# Appendix A. Backflow and the current carried by a quasiparticle

## A.1 Premises and conventions

We consider spin-1/2 fermions of charge $-e$, with $e>0$, in one band in $d=2$ or $3$ dimensions, and use SI units. The label $\mathbf p$ is the momentum, or the crystal momentum if there is a lattice, and $\sigma=\pm1$ labels the spin along a fixed axis. The integral

$$\int_{\mathbf p}\equiv\int\frac{d^dp}{(2\pi\hbar)^d}$$

runs over the Brillouin zone, or over all momenta if there is no lattice. Densities refer to unit $d$-dimensional volume. "Current" without a qualifier means particle current; the electric current is $-e$ times it.

**P1 (Fermi liquid).** The ground state is a normal Fermi liquid, invariant under inversion and under spin rotations, and the temperature is zero. Low-lying states are labelled by the occupations $n_{\mathbf p\sigma}$ of quasiparticles, each of which carries one particle, momentum $\mathbf p$ and spin $\sigma\hbar/2$. In the ground state $n^0_{\mathbf p}=\Theta(\mu-\varepsilon_{\mathbf p})$, where $\varepsilon_{\mathbf p}$ is the quasiparticle energy and $\mu$ the chemical potential. A deviation $\delta n_{\mathbf p\sigma}=n_{\mathbf p\sigma}-n^0_{\mathbf p}$ changes the energy density by

$$\delta\mathcal E=\sum_\sigma\int_{\mathbf p}\varepsilon_{\mathbf p}\,\delta n_{\mathbf p\sigma}+\frac12\sum_{\sigma\sigma'}\int_{\mathbf p}\int_{\mathbf p'}f^{\sigma\sigma'}_{\mathbf p\mathbf p'}\,\delta n_{\mathbf p\sigma}\,\delta n_{\mathbf p'\sigma'}. \tag{A1}$$

Being a second derivative of the energy, $f$ is symmetric under exchange of $(\mathbf p,\sigma)$ with $(\mathbf p',\sigma')$. Spin symmetry gives it the form $f^{\sigma\sigma'}=f^s+\sigma\sigma'f^a$.

**P2 (slow, collisionless motion).** Disturbances have wavelengths long compared with the Fermi wavelength and frequencies $\omega$ with $\hbar\omega$ small compared with the Fermi energy. Equation (A1) then holds locally, and a quasiparticle moves as a classical particle whose Hamiltonian is the derivative of $\mathcal E$ with respect to its occupation. Collisions are omitted. The long-range Coulomb force is included in the macroscopic electric field $\mathbf E$ and excluded from $f$.

**P3 (isotropy, used from Section A.3 on).** The Fermi surface is one circle or sphere of radius $p_F$, lying inside the Brillouin zone if there is one. The occupied states lie inside it. On it the quasiparticle velocity points radially outward and has constant magnitude $v_F$, which defines the effective mass $m^*=p_F/v_F$. The function $f$ depends on $\mathbf p$ and $\mathbf p'$ through the angle $\theta$ between them. The bare band need not be parabolic, and a lattice system that satisfies P3 is called an isotropic lattice model.

We abbreviate

$$\mathbf v_{\mathbf p}=\nabla_{\mathbf p}\varepsilon_{\mathbf p},\qquad w_{\mathbf p}=-\frac{\partial n^0}{\partial\varepsilon_{\mathbf p}}=\delta(\varepsilon_{\mathbf p}-\mu),$$

so that the chain rule gives

$$\nabla_{\mathbf p}n^0_{\mathbf p}=-w_{\mathbf p}\mathbf v_{\mathbf p}. \tag{A2}$$

## A.2 The current from the continuity equation

Differentiating (A1) with respect to $n_{\mathbf p\sigma}$ gives the energy of a quasiparticle in the presence of the others:

$$\tilde\varepsilon_{\mathbf p\sigma}=\varepsilon_{\mathbf p}+\delta\varepsilon_{\mathbf p\sigma},\qquad\delta\varepsilon_{\mathbf p\sigma}=\sum_{\sigma'}\int_{\mathbf p'}f^{\sigma\sigma'}_{\mathbf p\mathbf p'}\,\delta n_{\mathbf p'\sigma'}. \tag{A3}$$

By P2, $\dot{\mathbf r}=\nabla_{\mathbf p}\tilde\varepsilon$ and $\dot{\mathbf p}=-\nabla_{\mathbf r}\tilde\varepsilon-e\mathbf E$. Liouville's theorem for this motion is Landau's kinetic equation,

$$\partial_tn_{\mathbf p\sigma}+\nabla_{\mathbf p}\tilde\varepsilon_{\mathbf p\sigma}\cdot\nabla_{\mathbf r}n_{\mathbf p\sigma}-\left(\nabla_{\mathbf r}\tilde\varepsilon_{\mathbf p\sigma}+e\mathbf E\right)\cdot\nabla_{\mathbf p}n_{\mathbf p\sigma}=0. \tag{A4}$$

It can be written as

$$\partial_tn_{\mathbf p\sigma}+\nabla_{\mathbf r}\cdot\left(n_{\mathbf p\sigma}\nabla_{\mathbf p}\tilde\varepsilon_{\mathbf p\sigma}\right)-\nabla_{\mathbf p}\cdot\left[n_{\mathbf p\sigma}\left(\nabla_{\mathbf r}\tilde\varepsilon_{\mathbf p\sigma}+e\mathbf E\right)\right]=0,$$

because the two terms with mixed second derivatives of $\tilde\varepsilon$ cancel and $\mathbf E$ does not depend on $\mathbf p$. On integration over $\mathbf p$ the last term vanishes: the bracket is periodic over the Brillouin zone, or zero at large momentum. What remains is a continuity equation for the density $\rho_\sigma=\int_{\mathbf p}n_{\mathbf p\sigma}$ of each spin,

$$\partial_t\rho_\sigma+\nabla\cdot\mathbf J_\sigma=0,\qquad\mathbf J_\sigma=\int_{\mathbf p}n_{\mathbf p\sigma}\nabla_{\mathbf p}\tilde\varepsilon_{\mathbf p\sigma}. \tag{A5}$$

Since each quasiparticle carries one particle, $\mathbf J_\sigma$ is the current density of the particles themselves.

We expand $\mathbf J_\sigma$ in $\delta n$. The zeroth-order term $\int_{\mathbf p}n^0_{\mathbf p}\mathbf v_{\mathbf p}$ vanishes by inversion symmetry. At first order both the occupation and the velocity change:

$$\mathbf J_\sigma=\int_{\mathbf p}\left(\delta n_{\mathbf p\sigma}\mathbf v_{\mathbf p}+n^0_{\mathbf p}\nabla_{\mathbf p}\delta\varepsilon_{\mathbf p\sigma}\right)=\int_{\mathbf p}\mathbf v_{\mathbf p}\left(\delta n_{\mathbf p\sigma}+w_{\mathbf p}\,\delta\varepsilon_{\mathbf p\sigma}\right). \tag{A6}$$

The second form follows by integration by parts and (A2). Both of its terms are confined to the neighbourhood of the Fermi surface, where P1 defines the quasiparticles.

Now insert (A3) into (A6), exchange the names of the primed and unprimed variables in the double integral, and use the symmetry of $f$. The spin sums are

$$\sum_{\sigma'}f^{\sigma\sigma'}=2f^s,\qquad\sum_{\sigma'}\sigma'f^{\sigma\sigma'}=2\sigma f^a.$$

The total current $\mathbf J=\sum_\sigma\mathbf J_\sigma$ and the spin current $\mathbf J^a=\sum_\sigma\sigma\mathbf J_\sigma$, the latter in units of $\hbar/2$, become

$$\mathbf J=\sum_\sigma\int_{\mathbf p}\mathbf j_{\mathbf p}\,\delta n_{\mathbf p\sigma},\qquad\mathbf J^a=\sum_\sigma\int_{\mathbf p}\sigma\,\mathbf j^a_{\mathbf p}\,\delta n_{\mathbf p\sigma}, \tag{A7}$$

with

$$\boxed{\mathbf j_{\mathbf p}=\mathbf v_{\mathbf p}+\sum_{\sigma'}\int_{\mathbf p'}f^{\sigma\sigma'}_{\mathbf p\mathbf p'}\left(-\frac{\partial n^0}{\partial\varepsilon_{\mathbf p'}}\right)\mathbf v_{\mathbf p'}=\mathbf v_{\mathbf p}+2\int_{\mathbf p'}f^s_{\mathbf p\mathbf p'}w_{\mathbf p'}\mathbf v_{\mathbf p'}} \tag{A8}$$

and

$$\mathbf j^a_{\mathbf p}=\mathbf v_{\mathbf p}+2\int_{\mathbf p'}f^a_{\mathbf p\mathbf p'}w_{\mathbf p'}\mathbf v_{\mathbf p'}. \tag{A9}$$

A continuity equation fixes a current up to a divergence-free term, but this freedom does not affect $\mathbf j_{\mathbf p}$. At leading order in gradients the current has the local form (A7), with a coefficient independent of the wave vector $\mathbf q$ of the disturbance. Two admissible coefficients must have the same projection on $\mathbf q$ for arbitrary $\delta n$ and for every direction of $\mathbf q$, so they are equal. The same holds for $\mathbf j^a_{\mathbf p}$.

By (A7), $\mathbf j_{\mathbf p}$ is the current carried by one added quasiparticle. Its first term is the group velocity. The origin of the second is visible in the first form of (A6): a quasiparticle added to a volume $V$ shifts the energy of each of the others by $f/V$, and hence its velocity by $\nabla_{\mathbf p'}f/V$. The sum of these velocity changes over the Fermi sea is the **backflow**. Equations (A8) and (A9) rest on P1 and P2 and hold for any shape of the Fermi surface.

## A.3 The isotropic liquid

By Luttinger's theorem the particle density is $n=p_F^2/2\pi\hbar^2$ for $d=2$ and $n=p_F^3/3\pi^2\hbar^3$ for $d=3$. In both cases $n\propto p_F^d$, so the density of states at the Fermi surface, for both spins together, is

$$N_F=2\int_{\mathbf p}w_{\mathbf p}=\frac1{v_F}\frac{\partial n}{\partial p_F}=\frac{nm^*d}{p_F^2},\qquad\frac{N_Fv_F^2}{d}=\frac n{m^*}. \tag{A10}$$

For any function $g$ of direction, $2\int_{\mathbf p}w_{\mathbf p}\,g=N_F\langle g\rangle$, where the brackets denote the average over directions. The dimensionless Landau parameters are defined by

$$F^{s,a}(\theta)=N_Ff^{s,a}(\theta)=\begin{cases}\sum_{l\ge0}F_l^{s,a}P_l(\cos\theta),&d=3,\\[2pt]\sum_{l\ge0}F_l^{s,a}\cos l\theta,&d=2,\end{cases} \tag{A11}$$

where $P_l$ are the Legendre polynomials.

The backflow in (A8) is now $v_F\langle F^s(\theta)\,\hat{\mathbf p}'\rangle$, averaged over the unit vector $\hat{\mathbf p}'$. Split $\hat{\mathbf p}'$ into $\hat{\mathbf p}\cos\theta$ and a part perpendicular to $\hat{\mathbf p}$. The perpendicular part averages to zero, since reversing it leaves $F^s$ unchanged. For the parallel part, orthogonality gives

$$\frac12\int_{-1}^1P_l(x)\,x\,dx=\frac{\delta_{l1}}3,\qquad\frac1{2\pi}\int_0^{2\pi}\cos l\theta\,\cos\theta\,d\theta=\frac{\delta_{l1}}2.$$

The two cases combine, for either spin channel, into

$$\langle F^{s,a}(\theta)\,\hat{\mathbf p}'\rangle=\frac{F_1^{s,a}}d\,\hat{\mathbf p}. \tag{A12}$$

On the Fermi surface $v_F\hat{\mathbf p}=\mathbf p/m^*$, and therefore

$$\boxed{\mathbf j_{\mathbf p}=\frac{\mathbf p}{m^*}\left(1+\frac{F_1^s}d\right),\qquad\mathbf j^a_{\mathbf p}=\frac{\mathbf p}{m^*}\left(1+\frac{F_1^a}d\right).} \tag{A13}$$

The factors are $1+F_1^{s,a}/3$ for a sphere and, in the convention (A11), $1+F_1^{s,a}/2$ for a circle. The backflow is parallel to the group velocity if $F_1^s>0$ and opposite to it if $F_1^s<0$. We define the **dynamical mass** by $\mathbf j_{\mathbf p}=\mathbf p/m_{\rm dyn}$, that is,

$$m_{\rm dyn}=\frac{m^*}{1+F_1^s/d}. \tag{A14}$$

## A.4 The Drude weight

Apply a weak uniform field $\mathbf E=-\partial_t\mathbf A$, with $\mathbf A=0$ and $\delta n=0$ in the remote past. The distribution stays uniform, so the spatial gradients in (A4) vanish. To first order in the field, and with (A2),

$$\partial_t\delta n_{\mathbf p\sigma}=-e\,w_{\mathbf p}\,\mathbf v_{\mathbf p}\cdot\mathbf E,\qquad\delta n_{\mathbf p\sigma}=e\,w_{\mathbf p}\,\mathbf v_{\mathbf p}\cdot\mathbf A. \tag{A15}$$

This is the first-order term of $n^0_{\mathbf p-\mathbf s}-n^0_{\mathbf p}$ with $\mathbf s=e\mathbf A$: the Fermi sea is displaced rigidly by $\mathbf s$. The displacement does not contain $f$, which enters through the current that each quasiparticle carries.

Insert (A15) and (A13) into (A7), and use $\langle\hat p_\alpha\hat p_\beta\rangle=\delta_{\alpha\beta}/d$ for the Cartesian components. The electric current density is

$$\mathbf J_e=-e\mathbf J=-e^2\,\frac{N_Fv_F^2}d\left(1+\frac{F_1^s}d\right)\mathbf A\equiv-D\mathbf A.$$

With (A10), the coefficient is

$$\boxed{D=\frac{ne^2}{m^*}\left(1+\frac{F_1^s}d\right)=\frac{ne^2}{m_{\rm dyn}}.} \tag{A16}$$

For a time dependence $e^{-i\omega t}$, switched on slowly, $\mathbf E=i(\omega+i0^+)\mathbf A$. The conductivity is then

$$\sigma_e(\omega)=\frac{iD}{\omega+i0^+},\qquad\operatorname{Re}\sigma_e(\omega)=\pi D\,\delta(\omega),$$

which identifies $D$ as the Drude weight and fixes its normalisation. Galilean invariance has not been used, so (A16) holds for the isotropic lattice model.

The same coefficient follows from the energy (A1) without the expression for the current. The displacement moves the Fermi surface along its normal by $u=\mathbf s\cdot\hat{\mathbf p}$, to first order. It conserves the particle number, so $\varepsilon_{\mathbf p}$ may be replaced by $\varepsilon_{\mathbf p}-\mu$ in the first term of (A1). A shell of thickness $dx$ at normal distance $x$ from the Fermi surface holds $N_Fv_F\,dx$ states per unit volume, each with $\varepsilon_{\mathbf p}-\mu=v_Fx$. The first term is therefore

$$N_Fv_F^2\left\langle\int_0^ux\,dx\right\rangle=\frac12N_Fv_F^2\langle u^2\rangle=\frac{ns^2}{2m^*}.$$

In the second term we put $\delta n=w_{\mathbf p}v_Fu$ and average over both directions, using (A12) for the first average:

$$\frac12N_Fv_F^2\,\langle\langle F^s(\theta)\,uu'\rangle\rangle=\frac12N_Fv_F^2\,\frac{F_1^ss^2}{d^2}=\frac{ns^2}{2m^*}\,\frac{F_1^s}d.$$

Their sum is

$$\delta\mathcal E=\frac{ns^2}{2m_{\rm dyn}}=\frac12DA^2. \tag{A17}$$

This equals the work done by the field, $\int\mathbf J_e\cdot\mathbf E\,dt=\int D\mathbf A\cdot\partial_t\mathbf A\,dt$, as energy conservation requires. The displacement costs energy if $1+F_1^s/d>0$. We assume this stability condition, so that $m_{\rm dyn}$ and $D$ are positive.

## A.5 Relation to the bare mass

To compare $m_{\rm dyn}$ with a bare mass, we take the microscopic Hamiltonian

$$\hat H=\sum_i\varepsilon^0(\hat{\mathbf p}_i+e\mathbf A)+\hat U, \tag{A18}$$

where $\varepsilon^0$ is the bare band and $\hat U$ is a spin-independent pair potential that depends on the separations of the particles. At $\mathbf A=0$ the operator of the total current is $\hat{\mathbf J}=\sum_i\nabla\varepsilon^0(\hat{\mathbf p}_i)$.

### Galilean-invariant liquid

If there is no lattice and $\varepsilon^0=p^2/2m$, then $\hat{\mathbf J}=\hat{\mathbf P}/m$, where the total momentum $\hat{\mathbf P}$ commutes with $\hat H$. Adding a quasiparticle to the ground state gives a state of total momentum $\mathbf p$, and its current is $\mathbf p/m$ whatever the strength of the interaction. Comparison with (A13) and (A16) gives

$$\mathbf j_{\mathbf p}=\frac{\mathbf p}m,\qquad\frac{m^*}m=1+\frac{F_1^s}d,\qquad D=\frac{ne^2}m. \tag{A19}$$

The backflow thus makes up the whole difference between $\mathbf p/m^*$ and $\mathbf p/m$. The spin-current operator $\sum_i\sigma_i\hat{\mathbf p}_i/m$ is not a multiple of $\hat{\mathbf P}$, so this argument places no condition on $F_1^a$. Eliminating $m^*$ from (A13) gives

$$\mathbf j^a_{\mathbf p}=\frac{\mathbf p}m\,\frac{1+F_1^a/d}{1+F_1^s/d},$$

which differs from $\mathbf p/m$ unless $F_1^a=F_1^s$.

### Lattice

On a lattice $\nabla\varepsilon^0$ is periodic in $\mathbf p$, so $\hat{\mathbf J}$ is not proportional to the momentum and the argument for (A19) does not apply. For $\mathbf A$ along $x$, the expansion of (A18) to second order is

$$\hat H(A)=\hat H(0)+eA\,\hat J_x+\tfrac12e^2A^2\hat K,\qquad\hat K=\sum_i\frac{\partial^2\varepsilon^0}{\partial p_x^2}(\hat{\mathbf p}_i).$$

Take periodic boundary conditions and a nondegenerate ground state $|0\rangle$ without current, followed adiabatically as $A$ is switched on. Second-order perturbation theory gives its energy shift. Equating this shift to $V\delta\mathcal E$ from (A17), for a large volume $V$, yields

$$\frac n{m_{\rm dyn}}=\frac1V\left[\langle0|\hat K|0\rangle-2\sum_{k\ne0}\frac{|\langle k|\hat J_x|0\rangle|^2}{E_k-E_0}\right], \tag{A20}$$

where $|k\rangle$ and $E_k$ are the eigenstates and energies of $\hat H(0)$. For a parabolic band $\hat K=nV/m$ and the matrix elements in the sum vanish, which returns (A19). On a lattice both terms are properties of the interacting states. Every term of the sum is non-negative, so the equality $D=ne^2/m$ is replaced by the bound $D\le e^2\langle0|\hat K|0\rangle/V$.

### First order in the interaction

The backflow can be evaluated for any band at first order in a short-range potential with even Fourier transform $U(\mathbf q)$. The Hartree–Fock energy gives

$$f^{\sigma\sigma'}_{\mathbf p\mathbf p'}=U(0)-\delta_{\sigma\sigma'}U(\mathbf p-\mathbf p'),\qquad\varepsilon_{\mathbf p}=\varepsilon^0_{\mathbf p}+nU(0)-\int_{\mathbf p'}U(\mathbf p-\mathbf p')\,n^0_{\mathbf p'}.$$

Differentiate $\varepsilon_{\mathbf p}$, replace $\nabla_{\mathbf p}U$ by $-\nabla_{\mathbf p'}U$, integrate by parts and use (A2):

$$\mathbf v_{\mathbf p}=\nabla\varepsilon^0_{\mathbf p}+\int_{\mathbf p'}U(\mathbf p-\mathbf p')\,w_{\mathbf p'}\mathbf v_{\mathbf p'}.$$

In the backflow term of (A8) the constant $U(0)$ drops out by inversion symmetry, and the exchange part gives the negative of this last integral. Hence $\mathbf j_{\mathbf p}=\nabla\varepsilon^0_{\mathbf p}$. For an isotropic band, with band mass $m_b=p_F/|\nabla\varepsilon^0|$ at the Fermi surface, this means $m_{\rm dyn}=m_b$ at first order. Any difference between $m_{\rm dyn}$ and $m_b$ arises beyond first order in $U$.

## A.6 The two masses of a layered superconductor

Consider a stack of identical layers with spacing $c$, each obeying P1–P3 with $d=2$, with no hopping between layers. The Fermi sheet is a cylinder, and $n$ and $D$ refer to one layer.

**De Haas–van Alphen mass.** Let a field $B$ be normal to the layers, and let the liquid be in its normal state at fixed chemical potential. We take $\hbar eB/m^*$ and $k_BT$ to be small compared with $\varepsilon_F\equiv p_Fv_F/2$, and use the Onsager relation and the Lifshitz–Kosevich formula with the quasiparticle energies. If $S(\varepsilon)$ is the momentum-space area enclosed by the orbit of energy $\varepsilon$, the magnetisation oscillates in $1/B$ with frequency

$$B_F=\frac{S(\mu)}{2\pi\hbar e}=\frac{p_F^2}{2\hbar e},\qquad\text{so that}\qquad n=\frac{eB_F}{\pi\hbar}. \tag{A21}$$

The amplitude of the fundamental depends on temperature through

$$R(T)=\frac X{\sinh X},\qquad X=\frac{2\pi^2k_BTm_c}{\hbar eB},\qquad m_c=\frac1{2\pi}\frac{dS}{d\varepsilon}\bigg|_\mu.$$

With $S=\pi p^2$ and $dp/d\varepsilon=1/v_F$, the cyclotron mass is $m_c=p_F/v_F=m^*$, without a backflow factor. Since $\sinh2X=2\sinh X\cosh X$, the ratio of the amplitudes at $2T$ and at $T$ is $r=1/\cosh X$, with $X$ taken at $T$. Therefore

$$m^*=\frac{\hbar eB}{2\pi^2k_BT}\,\operatorname{arcosh}\frac1r. \tag{A22}$$

**Penetration-depth mass.** The superconducting state needs one further premise.

**P4 (clean London limit).** There is no disorder and the temperature is zero. Pairing alters the occupations within a shell so thin compared with $\varepsilon_F$ that $m^*$ and $f$ keep their normal-state values. In a weak, static, slowly varying vector potential in the London gauge, the paired state is displaced locally and rigidly by $\mathbf s=e\mathbf A$, and no quasiparticles are excited.

Under P4 the calculation of Section A.4 applies, and the electric current per unit area of the stack is $-D\mathbf A/c$. Let the sample fill $x>0$, with the field along the layer normal $z$ and $\mathbf A=A(x)\hat{\mathbf y}$. Then $B_z=A'$, and Ampère's law $-B_z'=-\mu_0DA/c$ becomes $A''=(\mu_0D/c)A$. The bounded solution is proportional to $e^{-x/\lambda}$, with

$$\frac1{\lambda^2}=\frac{\mu_0D}c=\frac{\mu_0ne^2}{c\,m_{\rm dyn}}. \tag{A23}$$

The mass obtained from the penetration depth is thus the dynamical mass. Combining (A14), (A21) and (A23) gives

$$m_{\rm dyn}=\frac{\mu_0e^3B_F\lambda^2}{\pi\hbar c},\qquad F_1^s=2\left(\frac{m^*}{m_{\rm dyn}}-1\right). \tag{A24}$$

Under P1–P4, with one cylindrical sheet carrying the whole supercurrent, the two measurements determine $F_1^s$ without knowledge of the band mass.

## A.7 Numerical illustration

We use the one-sheet model of Section A.6 as a stand-in for the comparison of the two masses on the $\gamma$ sheet of Sr$_2$RuO$_4$. Its parameters are assumed and its readings are made up, so the results belong to the model and not to that compound.

Assume square layers with lattice constant 0.4 nm, a spacing $c$ of 0.6 nm, and a band mass $m_b$ of 3 $m_e$, where $m_e$ is the free-electron mass. The made-up readings are:

- a de Haas–van Alphen frequency $B_F$ of 18000 T;
- an amplitude ratio $r$ of 0.4 between 0.2 K and 0.1 K, in a field of 15 T in which the model is taken to be normal;
- a zero-temperature penetration depth $\lambda$ of 150 nm.

Equation (A21) gives a Fermi wave number $p_F/\hbar$ of 7.40 nm$^{-1}$. This is less than the distance of 7.85 nm$^{-1}$ to the zone boundary, as P3 requires. The two small parameters of the oscillation formulas are $\hbar eB/m^*\varepsilon_F=B/B_F$, equal to 8.3 × 10⁻⁴, and $k_BT/\varepsilon_F$, equal to 1.3 × 10⁻⁴ at the higher temperature.

| Quantity | Equation | Value |
|---|---|---|
| Density per layer $n$ | (A21) | 8.70 × 10¹⁴ cm$^{-2}$ |
| De Haas–van Alphen mass $m^*/m_e$ | (A22) | 16.0 |
| Penetration-depth mass $m_{\rm dyn}/m_e$ | (A24) | 11.6 |
| Landau parameter $F_1^s$ | (A24) | 0.77 |
| Drude weight per layer, as $\hbar^2D/e^2$ | (A16) | 57.4 meV |
| Group velocity $v_F$ | $p_F/m^*$ | 5.35 × 10⁴ m/s |
| Current of one quasiparticle $j_{\mathbf p}$ | (A13) | 7.41 × 10⁴ m/s |

The parameter $F_1^s$ is positive, so the backflow runs along the group velocity. It supplies a fraction $1-m_{\rm dyn}/m^*$ of the current, here 28 percent.

Omitting the backflow, by putting $m^*$ in place of $m_{\rm dyn}$ in (A23), would give a penetration depth of 176 nm, longer than the reading. Imposing the Galilean relation (A19) with $m=m_b$ would give an $F_1^s$ of 8.7 and a penetration depth of 76.4 nm, shorter than the reading. The model has $m_b<m_{\rm dyn}<m^*$: the interaction reduces the quasiparticle velocity by a factor of 5.33 relative to the band value, and the backflow compensates part of this, leaving the current and the Drude weight reduced by a factor of 3.85.

The penetration depth falls as the backflow grows, in proportion to $(1+F_1^s/2)^{-1/2}$, as the plot of (A23) shows for fixed $m^*$ of 16.0 $m_e$, $n$ of 8.70 × 10¹⁴ cm$^{-2}$ and $c$ of 0.6 nm. The curve starts from 176 nm without backflow and crosses the reading of 150 nm at $F_1^s$ = 0.77. The Galilean relation with $m=m_b$ would place the model far along the curve, at $F_1^s$ = 8.7, where $\lambda$ is only 76.4 nm.

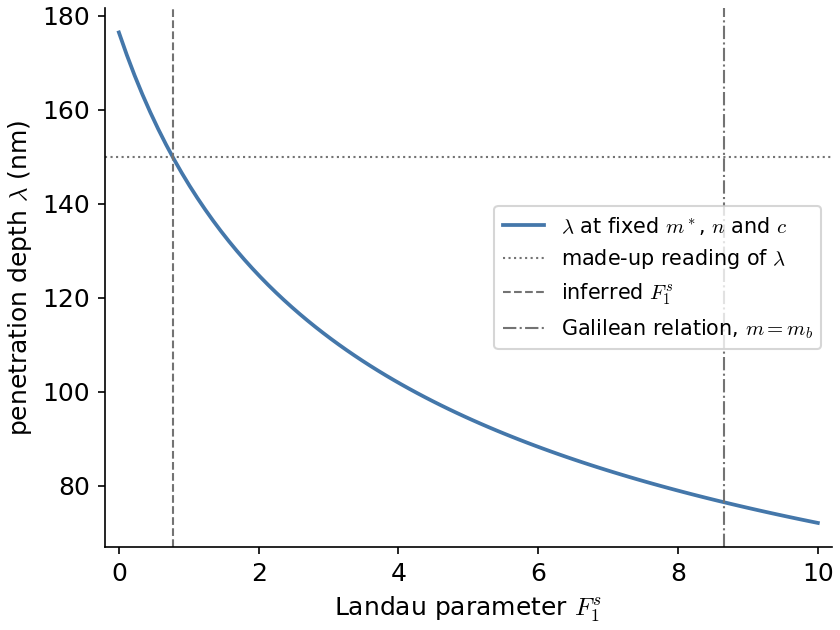

